Hyperpolarizability from first-order response: the hyperkernel

Conventions

Atomic units are used. A closed-shell molecule has fixed nuclei and a fixed, real, orthonormal basis χ_μ. P = P² is the density matrix of one spin, and ρ = 2 Σ P_μν χ_μ χ_ν. Superscripts a, b, c denote derivatives at zero field with respect to static field components, in which the one-electron matrix h is linear. The subscripts o and v denote the occupied and virtual blocks. The exchange-correlation energy is ∫ e(ρ) dr, with v_xc = e′, f_xc = e″ and g_xc = e‴. The density is positive where these derivatives are taken, and the first-order equations have a unique solution. With E(ℰ) = E₀ − μℰ − αℰ²/2 − βℰ³/6 along z, β_zzz = −E^zzz, and h^z is the matrix of z.

The linear map K[X] contains the Hartree term and f_xc, so F^a = h^a + K[P^a]. It is symmetric: Tr(X K[Y]) = Tr(Y K[X]).

A model of LiH

Two electrons occupy two adjacent, identical boxes, labelled H and Li, centred at z = −d/2 and +d/2. Each basis function is constant in its own box of volume V and zero outside. The populations are n_H = 1 + x and n_Li = 1 − x. The matrix h has diagonal elements ∓Δ/2 and off-diagonal element −t. Equal on-site repulsions U and an intersite repulsion W give the Hartree energy Jx² plus a constant, with J = U − W. Exchange is LDA; correlation is omitted.

The assumed parameters are d = 3, V = 48, Δ = 0.22, t = 0.1 and J = 0.2. All results below belong to this model. Minimising

E(x, ℰ) = −(Δ + ℰd)x − 2t√(1 − x²) + Jx² + V[e(n_H/V) + e(n_Li/V)]

at ℰ = 0 gives x = 0.499.

Wrong attempt: the hyperkernel is left out

The energy derivative is E^a = 2 Tr(h^a P), hence E^abc = 2 Tr(h^a P^bc). By analogy with Hartree-Fock, the second-order Fock matrix is written as

F^bc = K[P^bc].   (wrong)

Substituting h^a = F^a − K[P^a] and using the symmetry of K gives

E^abc = 2 Tr(F^a P^bc) − 2 Tr(P^a F^bc).

The stationarity condition [F, P] = 0 reduces this to

E^abc = 2[Tr(F^a Q^bc) + Tr(F^b Q^ac) + Tr(F^c Q^ab)],   (wrong)
Q^bc = (P^b P^c + P^c P^b)_vv − (P^b P^c + P^c P^b)_oo.

In the model, the orbital gap is ω = 2t/√(1 − x²). The coupled first-order equation gives

x^z = d / [ω/(1 − x²) + 2J + (f_H + f_Li)/V],

where f_H and f_Li are the values of f_xc in the boxes. The trace expression becomes 3xω(x^z)³/(1 − x²)², so the attempt yields β_zzz = −136 a.u. This answer is wrong.

The symptom

Let E(ℰ) now denote the minimised energy. With step η = 0.0005 a.u., the central difference

−[E(2η) − 2E(η) + 2E(−η) − E(−2η)]/(2η³)

gives β_zzz = −101 a.u. The trace expression therefore fails to reproduce the third derivative of the energy from which its own Fock matrix was obtained.

The faulty line

The faulty line is F^bc = K[P^bc]. The Hartree-Fock matrix is affine in P, but v_xc(ρ) is not affine in ρ for LDA exchange. Differentiating it twice gives f_xc ρ^bc + g_xc ρ^b ρ^c. Hence

F^bc = K[P^bc] + G^bc,   G^bc_μν = ∫ χ_μ χ_ν g_xc ρ^b ρ^c dr.

The mended derivation

Since 2 Tr(P^a G^bc) = ∫ g_xc ρ^a ρ^b ρ^c dr, the substitution now gives

E^abc = 2 Tr(F^a P^bc) − 2 Tr(P^a F^bc) + ∫ g_xc ρ^a ρ^b ρ^c dr.

Differentiating P² = P twice shows that the diagonal blocks of P^bc form Q^bc. Write P^bc = Q^bc + O^bc, where O^bc is its occupied-virtual part.

Set X^a = [P^a, P]. As P^a has occupied-virtual blocks alone, P^a = [X^a, P]. The second derivative of [F, P] = 0 then gives

Tr(P^a F^bc) = Tr(X^a{[F^b, P^c] + [F^c, P^b] + [F, P^bc]}).

Block multiplication gives [P^c, X^a] = −Q^ac, so the first two terms are −Tr(F^b Q^ac) and −Tr(F^c Q^ab). The first derivative of [F, P] = 0 makes [X^a, F] the occupied-virtual part of F^a, so the last term is Tr(F^a O^bc). It cancels the same term in Tr(F^a P^bc). Therefore

E^abc = 2[Tr(F^a Q^bc) + Tr(F^b Q^ac) + Tr(F^c Q^ab)] + ∫ g_xc ρ^a ρ^b ρ^c dr.

First-order density matrices suffice. For LDA exchange, e = −(3/4)(3/π)^(1/3) ρ^(4/3), and

g_x = (2/9)(3/π)^(1/3) ρ^(−5/3).

The size of the error

The first-order densities in the boxes are ±x^z/V. The missing contribution to E^zzz is

(x^z)³(g_H − g_Li)/V² = −35.6 a.u.,

where g_H and g_Li are the values of g_x in the boxes. The mended result is β_zzz = −101 a.u., which agrees with the finite-field value to within one part in a thousand. Leaving out g_xc overestimates |β_zzz| by 35.3 % in this LiH model.

The plot below shows β_zzz with and without the g_xc term as Δ is varied, with d = 3, V = 48, t = 0.1 and J = 0.2 held fixed. Leaving out g_xc makes β_zzz too negative over the whole range shown, and the finite-field value at Δ = 0.22 lies on the mended curve.

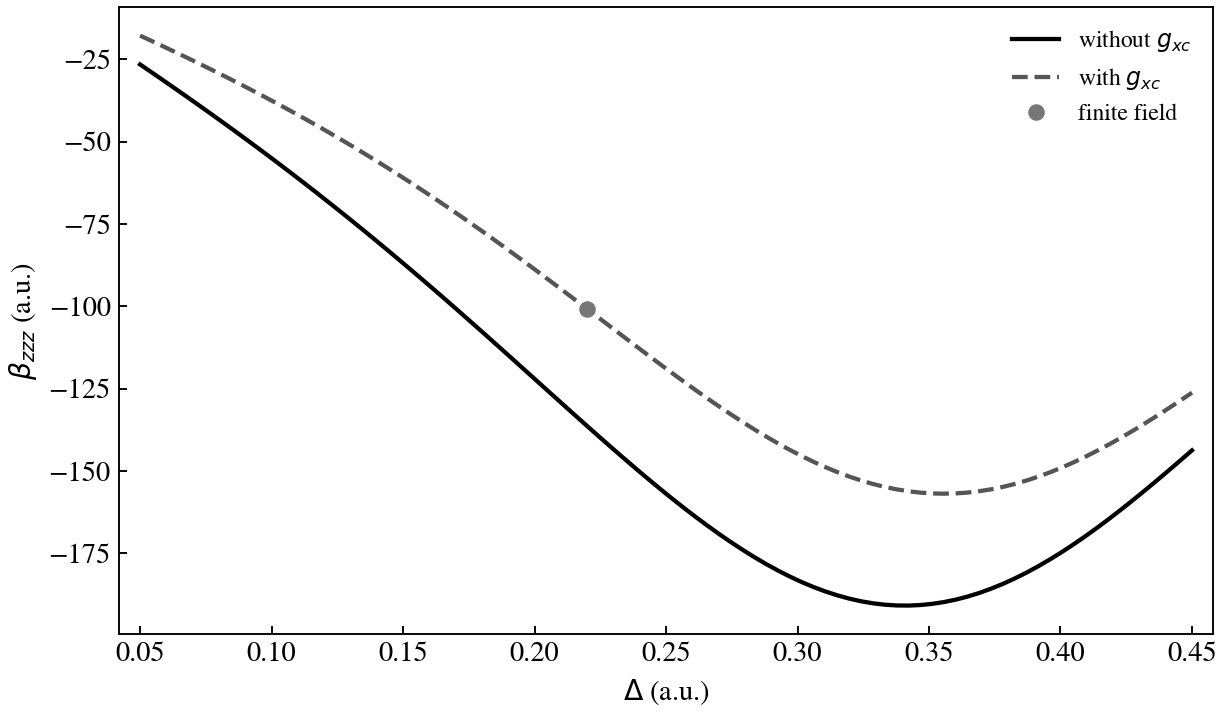

